Canonical recursion for ideal bosons and fermions

The canonical partition function of N non-interacting identical particles follows, by a recursion in the particle number, from the one-particle partition function at the N temperatures T, T/2, …, T/N. The partition functions produced by this recursion also give the mean occupation of each one-particle state and the probability distribution of that occupation.

1. Premises and notation

Premise 1, ideal gas. The Hamiltonian is the sum of N identical one-particle Hamiltonians, with no interaction between the particles. The one-particle spectrum is discrete and has a lowest value. The one-particle eigenstates are called orbitals and are numbered i = 0, 1, 2, … in order of energy, ε_0 ≤ ε_1 ≤ ε_2 ≤ …. The index i includes any internal quantum number, so a level of degeneracy g appears g times in this list.

Premise 2, statistics. The many-particle states are symmetric under exchange for bosons and antisymmetric for fermions. A basis of energy eigenstates then has one member for each list of occupation numbers (n_0, n_1, n_2, …) with Σ_i n_i = N, and the energy of that member is E = Σ_i n_i ε_i. For bosons n_i is any non-negative integer; for fermions it is 0 or 1. The two cases are written together with the sign

    s = +1 for bosons,   s = −1 for fermions,

which obeys s² = 1 and hence s^(k−1) = s^(k+1) for integer k.

Premise 3, canonical ensemble. The particle number is fixed and the gas is in equilibrium at a temperature T > 0. With β = 1/(k_B T), where k_B is the Boltzmann constant, a basis state of energy E has the probability exp(−βE)/Z_N. The partition function Z_N is the sum of exp(−βE) over the basis states. Averages in this ensemble are written ⟨…⟩_N and probabilities P_N(…).

Premise 4, convergence. The one-particle partition function Z_1(β) = Σ_i exp(−βε_i) is finite at the temperature considered.

Write x_i = exp(−βε_i) for the Boltzmann factor of orbital i. Because the energy is a sum over orbitals, the weight exp(−βE) of a list is a product, and

    Z_N = Σ_(lists with Σ n_i = N) Π_i x_i^(n_i).   (1)

For N = 0 there is one list, with all orbitals empty and weight 1, so Z_0 = 1. We set Z_N = 0 for negative N. For fermions, averages and probabilities are defined when there are at least N orbitals, so that Z_N > 0. A partition function written without an argument is taken at β.

The second ingredient is the set of power sums

    S_k = Σ_i x_i^k = Σ_i exp(−kβε_i) = Z_1(kβ),   k = 1, 2, 3, ….   (2)

Thus S_k is the one-particle partition function at the temperature T/k. Since x_0 is the largest Boltzmann factor, x_i^k ≤ x_0^(k−1) x_i for each i, and summing over i gives

    S_k ≤ x_0^(k−1) S_1.   (3)

Premise 4 therefore makes each S_k finite. It also makes Z_N finite: each product in (1) occurs at least once when S_1^N is multiplied out, and all terms are positive, so Z_N ≤ S_1^N.

2. The generating function

The constraint Σ_i n_i = N in (1) couples the orbitals to one another. To remove it, multiply Z_N by z^N and sum over N:

    Ξ(z) = Σ_(N≥0) z^N Z_N,   0 ≤ z < 1/x_0.   (4)

With z = exp(βμ), this is the grand partition function at the chemical potential μ. In the derivation z is an auxiliary variable, and the quantity sought is the coefficient of z^N.

Take first a finite number M of orbitals. A list with N particles has z^N = Π_i z^(n_i), so its contribution to (4) is Π_i (z x_i)^(n_i). Summing over the lists with a given N and then over N is the same as letting each n_i run independently over its allowed values. The terms are non-negative, so their order may be changed, and the sum factorises into one factor for each orbital:

    bosons:   Σ_(n≥0) (z x_i)^n = 1/(1 − z x_i),
    fermions:   Σ_(n=0,1) (z x_i)^n = 1 + z x_i.

The geometric series converges because z x_i ≤ z x_0 < 1. Both factors have the form (1 − s z x_i)^(−s), and therefore

    Ξ(z) = Π_i (1 − s z x_i)^(−s).   (5)

For infinitely many orbitals, let M grow. A list with finitely many particles occupies finitely many orbitals, so it is included from some M onwards. The sum and the product both increase with M and are equal at each M, so they have the same limit, and (5) holds in this case too.

3. The logarithm of the generating function

The logarithm turns the product (5) into a sum over orbitals. For 0 ≤ y < 1 the Taylor series of the logarithm gives

    −s ln(1 − s y) = s Σ_(k≥1) (s y)^k/k = Σ_(k≥1) s^(k+1) y^k/k.

Putting y = z x_i and summing over i,

    ln Ξ(z) = Σ_i Σ_(k≥1) s^(k+1) (z x_i)^k/k.   (6)

The two sums may be interchanged if the double series converges absolutely. Replacing each term by its absolute value and using (3),

    Σ_(k≥1) z^k S_k/k ≤ (S_1/x_0) Σ_(k≥1) (z x_0)^k/k = −(S_1/x_0) ln(1 − z x_0),

which is finite for z x_0 < 1. This bound justifies the interchange and also shows that Ξ(z) is finite in the range stated in (4). Carrying out the sum over i first turns x_i^k into S_k:

    ln Ξ(z) = Σ_(k≥1) s^(k+1) S_k z^k/k.   (7)

The spectrum now enters through the power sums, and the statistics through the sign s^(k+1), which is +1 for bosons and alternates as +1, −1, +1, … for fermions.

4. The recursion

Equations (4) and (7) are power series that converge for 0 ≤ z < 1/x_0, so they may be differentiated term by term there. The operator z d/dz multiplies a term in z^k by k. Applied to (7), it cancels the factor 1/k, and since d(ln Ξ)/dz = (dΞ/dz)/Ξ,

    z dΞ/dz = Ξ(z) Σ_(k≥1) s^(k+1) S_k z^k.   (8)

Insert the series (4) on both sides, with the summation index called j on the right:

    Σ_(N≥0) N Z_N z^N = [Σ_(j≥0) Z_j z^j] [Σ_(k≥1) s^(k+1) S_k z^k].   (9)

Both series on the right converge absolutely, so they may be multiplied out and ordered by powers of z. The power z^N arises from the pairs with j + k = N, that is, from k = 1, …, N with j = N − k. Two power series that agree on an interval have equal coefficients, so N Z_N = Σ_(k=1..N) s^(k+1) S_k Z_(N−k). Dividing by N ≥ 1 and writing S_k out with (2) gives the recursion

    Z_N(β) = (1/N) Σ_(k=1..N) s^(k+1) Z_1(kβ) Z_(N−k)(β),   Z_0 = 1.   (10)

The auxiliary variable has dropped out, so the restriction on z places no condition on the result. Equation (10) holds for each N ≥ 1 and each temperature under premises 1 to 4. Its right side contains partition functions of fewer than N particles, so Z_1, Z_2, …, Z_N can be computed in that order. Step j has j terms, and reaching Z_N takes N(N + 1)/2 terms in all once S_1, …, S_N are known.

The first three steps are

    Z_1 = S_1,
    Z_2 = (S_1 Z_1 + s S_2)/2 = (S_1² + s S_2)/2,
    Z_3 = (S_1 Z_2 + s S_2 Z_1 + S_3)/3 = (S_1³ + 3s S_1 S_2 + 2 S_3)/6.   (11)

The expression for Z_2 can be read against the definition (1). The square S_1² contains each product x_i x_j of two different orbitals twice and each x_i² once. Half of it therefore counts the states with two different orbitals correctly and gives each doubly occupied orbital half of its Boltzmann weight. The term s S_2/2 supplies the missing half for bosons and removes the unwanted half for fermions.

For Z_3, take a system of two orbitals and abbreviate C = x_0 x_1 (x_0 + x_1). Then S_1³ = S_3 + 3C and S_1 S_2 = S_3 + C. For bosons (11) gives Z_3 = S_3 + C = x_0³ + x_0² x_1 + x_0 x_1² + x_1³, one term for each of the four allowed lists. For fermions it gives Z_3 = (S_3 + 3C − 3S_3 − 3C + 2S_3)/6 = 0, as the exclusion principle requires for three particles in two orbitals.

The zero of energy may be chosen freely. Replacing each ε_i by ε_i − Δ multiplies S_k by exp(kβΔ) and Z_(N−k) by exp((N − k)βΔ). Each term of (10) thus acquires the same factor exp(NβΔ) as Z_N, and the recursion keeps its form. The weight of each N-particle state acquires this factor as well, so the probabilities are unchanged.

5. Mean occupations

Regard the x_i in (1) as independent variables. The operator x_i ∂/∂x_i multiplies the weight of each list by its occupation number n_i, so by premise 3

    x_i ∂Z_N/∂x_i = Z_N ⟨n_i⟩_N.   (12)

Apply the same operator to Ξ. As a function of x_i, Ξ is a power series with non-negative coefficients that converges for z x_i < 1, so (4) may be differentiated term by term, and the result is Σ_N z^N Z_N ⟨n_i⟩_N. In the product (5) the variable x_i occurs in one factor, and

    x_i ∂/∂x_i [−s ln(1 − s z x_i)] = z x_i/(1 − s z x_i) = Σ_(k≥1) s^(k+1) (z x_i)^k,

where the first equality uses s² = 1 and the second is the geometric series. Equating the two forms of x_i ∂Ξ/∂x_i gives

    Σ_(N≥0) z^N Z_N ⟨n_i⟩_N = Ξ(z) Σ_(k≥1) s^(k+1) x_i^k z^k.   (13)

The right side has the structure of (8), with x_i^k in place of S_k. Comparing the coefficients of z^N as before and dividing by Z_N,

    ⟨n_i⟩_N = Σ_(k=1..N) s^(k+1) exp(−kβε_i) Z_(N−k)/Z_N.   (14)

The ratios Z_(N−k)/Z_N do not depend on the orbital, so one pass through the recursion serves for all occupations. Summing (14) over i turns exp(−kβε_i) into S_k, and (10) then gives Σ_i ⟨n_i⟩_N = N Z_N/Z_N = N. The occupations thus add up to the fixed particle number.

Equation (14) also links neighbouring particle numbers. Separate the term k = 1, which is x_i Z_(N−1)/Z_N, and write k = j + 1 in the others. After the factor s x_i Z_(N−1)/Z_N is taken out of those terms, what remains is the sum (14) for N − 1 particles. Hence

    ⟨n_i⟩_N = x_i (Z_(N−1)/Z_N) (1 + s ⟨n_i⟩_(N−1)),   ⟨n_i⟩_0 = 0.   (15)

The mean energy is U_N = Σ_i ε_i ⟨n_i⟩_N. If Σ_i |ε_i| x_i converges, the argument that led to (3) shows that each sum W_k = Σ_i ε_i x_i^k converges, and inserting (14) gives

    U_N = Σ_(k=1..N) s^(k+1) W_k Z_(N−k)/Z_N.   (16)

6. The distribution of an occupation number

Consider bosons, fix an orbital i and an integer k with 0 ≤ k ≤ N, and collect the N-particle lists with n_i ≥ k. Removing k particles from orbital i turns each of them into a list with N − k particles. Conversely, adding k particles to orbital i in any list with N − k particles gives an allowed list with n_i ≥ k, because boson occupations have no upper limit. The two operations undo each other, so the correspondence is one to one.

The weight of each N-particle list is x_i^k times the weight of its partner, and the weights of the partners add up to Z_(N−k). The collected lists therefore have the total weight x_i^k Z_(N−k). Dividing by Z_N gives

    P_N(n_i ≥ k) = exp(−kβε_i) Z_(N−k)/Z_N   (bosons).   (17)

For k > N both sides vanish, by the convention for negative particle numbers. The probability of a particular value j is the difference of two successive tail probabilities:

    P_N(n_i = j) = [x_i^j Z_(N−j) − x_i^(j+1) Z_(N−j−1)]/Z_N   (bosons).   (18)

The sum of (18) over j = 0, …, N telescopes to P_N(n_i ≥ 0) = 1.

Moments follow directly from the tails. A non-negative integer n satisfies n = Σ_(k=1..n) 1 and n² = Σ_(k=1..n) (2k − 1). In each sum the term k is present when n ≥ k, so averaging over any distribution of n gives

    ⟨n⟩ = Σ_(k≥1) P(n ≥ k),   ⟨n²⟩ = Σ_(k≥1) (2k − 1) P(n ≥ k).   (19)

With (17), the first of these reproduces (14) for s = +1. Summing it over the orbitals and using Σ_i n_i = N then reproduces (10), so the counting argument is a second proof of the boson recursion. The second gives the variance

    Var_N(n_i) = Σ_(k=1..N) (2k − 1) x_i^k Z_(N−k)/Z_N − ⟨n_i⟩_N²   (bosons).   (20)

For fermions the correspondence is different, because a particle cannot be added to an occupied orbital. The N-particle lists with n_i = 1 are paired with those lists of N − 1 particles that have n_i = 0. Since n_i is 0 or 1, its mean equals the probability that the orbital is occupied, and the partners have the total weight Z_(N−1) (1 − ⟨n_i⟩_(N−1)). Therefore

    P_N(n_i = 1) = ⟨n_i⟩_N = x_i (Z_(N−1)/Z_N) (1 − ⟨n_i⟩_(N−1))   (fermions),   (21)

which is (15) with s = −1. Substituting (21) into itself repeatedly, down to zero particles, produces the alternating sum (14). The mean fixes the whole distribution, and n_i² = n_i gives the variance ⟨n_i⟩_N (1 − ⟨n_i⟩_N).

7. The effect of a fixed particle number on boson fluctuations

In the grand canonical ensemble a list has the probability Π_i (z x_i)^(n_i)/Ξ(z). By (5) this is a product of normalised factors, one for each orbital, so the occupations are independent. For the lowest orbital of a Bose gas, with y = z x_0 < 1, the factor is the geometric distribution

    P(n_0 = j) = (1 − y) y^j,   P(n_0 ≥ k) = y^k.   (22)

Comparison with (17) shows that fixing the particle number replaces z^k in the tail probability by Z_(N−k)/Z_N. Inserting (22) into (19) gives the mean ν = y/(1 − y) and the second moment y(1 + y)/(1 − y)². The grand canonical variance is their combination

    Var_gc(n_0) = y(1 + y)/(1 − y)² − ν² = y/(1 − y)² = ν(ν + 1).   (23)

Any positive mean ν is obtained by choosing y = ν/(1 + ν), so the two ensembles can be compared at the same value ν = ⟨n_0⟩_N. In the canonical ensemble 0 ≤ n_0 ≤ N, which implies n_0² ≤ N n_0. Averaging this inequality and subtracting ν² gives

    Var_N(n_0) ≤ ν(N − ν).   (24)

For ν > (N − 1)/2 the right side of (24) is smaller than (23). As ν approaches N, the canonical variance tends to zero, whereas the grand canonical variance at the same mean tends to N(N + 1).

8. Power sums for a box with hard walls

Let particles of mass m, all in one internal state, move in a cube of side L. The potential is zero inside, and the wave function vanishes on the walls. With coordinates X, Y and Z running from 0 to L, the solutions of the Schrödinger equation are proportional to sin(pπX/L) sin(qπY/L) sin(rπZ/L), where p, q and r are positive integers. The kinetic energy operator −(ħ²/2m)∇² gives them the energies ε_L (p² + q² + r²), with

    ε_L = π²ħ²/(2mL²) = h²/(8mL²).

The lowest orbital has p = q = r = 1 and is not degenerate. Using the freedom shown in section 4, we put the zero of energy there:

    ε_pqr = ε_L (p² + q² + r² − 3),   x_0 = 1.   (25)

The Boltzmann factor is a product of three factors, one for each direction, so the triple sum (2) is the cube of a single sum. With b = βε_L,

    S_k = θ(kb)³,   θ(u) = Σ_(p≥1) exp[−u(p² − 1)].   (26)

To bound the terms from p = p_c onwards, write p = p_c + t with t ≥ 0 and use p² ≥ p_c² + 2p_c t. These terms are then bounded by a geometric series:

    Σ_(p≥p_c) exp[−u(p² − 1)] ≤ exp[−u(p_c² − 1)]/[1 − exp(−2p_c u)].   (27)

With p_c = 1 this shows that θ(u) is finite for u > 0, so the box satisfies premise 4. For larger p_c it bounds the error of cutting off the sum. The bound decreases with u, so its value at u = b covers all k.

Since x_0 = 1, equations (17), (18) and (14) for the lowest orbital of a Bose gas become

    P_N(n_0 ≥ k) = Z_(N−k)/Z_N,
    P_N(n_0 = k) = [Z_(N−k) − Z_(N−k−1)]/Z_N,
    ⟨n_0⟩_N = (Z_0 + Z_1 + … + Z_(N−1))/Z_N.   (28)

9. Numerical illustration: sodium-23 atoms in a box trap

A sodium-23 atom consists of 11 protons, 12 neutrons and 11 electrons. This is an even number of fermions, so the atom is a boson and s = +1. We assume that the atoms do not interact, that they all have the same internal state and that the walls are impenetrable; the numbers below are those of this model.

Take N = 12 atoms of mass m = 22.99 amu in a cube of side L = 5 μm at T = 15 nK. The energy scale of the box and the reduced inverse temperature are

    ε_L/k_B = 4.165 nK,   b = ε_L/(k_B T) = 0.2777.

The sum θ is evaluated with the terms p = 1 to 10. By (27) with p_c = 11, the omitted part is at most 3.4 × 10⁻¹⁵. Equation (26) gives S_1 = 3.797, S_2 = 1.732 and S_3 = 1.272, and the recursion begins with

    Z_1 = S_1 = 3.797,
    Z_2 = (S_1 Z_1 + S_2)/2 = 8.075,
    Z_3 = (S_1 Z_2 + S_2 Z_1 + S_3)/3 = 12.84.

Continuing (10) up to Z_12 gives the third column of the table. The last two columns follow from (28) for the gas of 12 atoms.

    k     S_k       Z_k      P_N(n_0 ≥ k)    P_N(n_0 = k)
    0     –         1        1               0.0039
    1     3.7970    3.797    0.9961          0.0071
    2     1.7324    8.075    0.9890          0.0128
    3     1.2718    12.84    0.9762          0.0223
    4     1.1115    17.17    0.9539          0.0375
    5     1.0474    20.59    0.9164          0.0601
    6     1.0204    23.04    0.8562          0.0909
    7     1.0088    24.66    0.7653          0.1273
    8     1.0038    25.66    0.6381          0.1610
    9     1.0017    26.27    0.4771          0.1770
    10    1.0007    26.61    0.3001          0.1590
    11    1.0003    26.80    0.1411          0.1040
    12    1.0001    26.91    0.0372          0.0372

By (19), the mean occupation of the lowest orbital is the sum of the fourth column from k = 1 to 12:

    ⟨n_0⟩_N = 8.05,   ⟨n_0⟩_N/N = 0.671.

Distinguishable particles in the same box would each occupy the lowest orbital independently with probability 1/S_1, giving a mean of N/S_1 = 3.16. Bose statistics thus more than doubles the occupation at this temperature.

The first excited level consists of the three orbitals in which one of p, q and r equals 2 and the other two equal 1. By (25) each has the energy 3ε_L and the Boltzmann factor exp(−3b) = 0.435. Equation (14) puts a mean of 0.758 atoms in each of them, or 2.27 in the level. Since the occupations add up to N, the higher levels together hold a mean of 1.68 atoms.

The most probable value of n_0 is 9, and (20) gives the variance 5.59, corresponding to a standard deviation of 2.36 atoms. The mean exceeds (N − 1)/2, so the bound (24), here 31.8, lies below the grand canonical variance. A grand canonical gas with the same mean occupation of the lowest orbital has y = 0.889. Its distribution (22) is largest at n_0 = 0, and by (23) its variance is 72.8, corresponding to a standard deviation of 8.53 atoms. Fixing the number of sodium atoms at 12 therefore reduces the standard deviation of n_0 by a factor of 3.61.

The two distributions of n_0 have quite different shapes despite their common mean of 8.05: the canonical one has a peak near the mean and ends at n_0 = N, while the grand canonical one falls steadily from n_0 = 0 and puts a probability of 0.22 on occupations above N. The points in the figure are the probabilities (28) for N = 12 atoms at T = 15 nK in the cube of side 5 μm. The curve is the geometric distribution (22) with y = 0.889, drawn as a continuous line through its values at integer n_0.

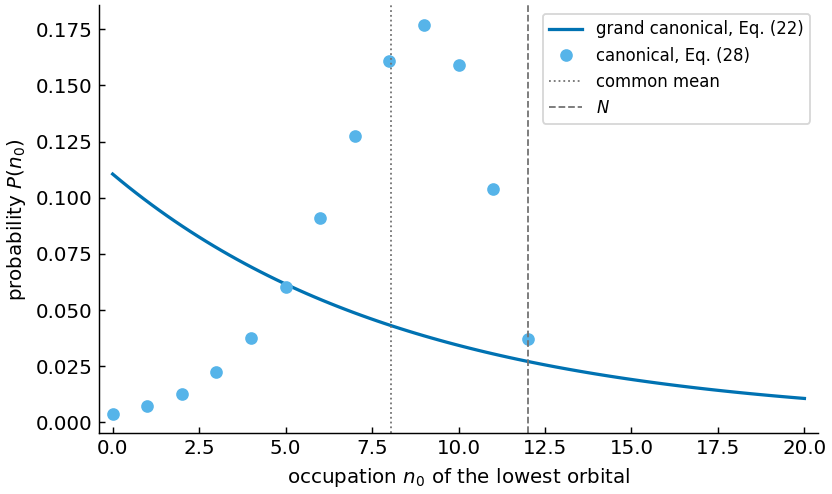

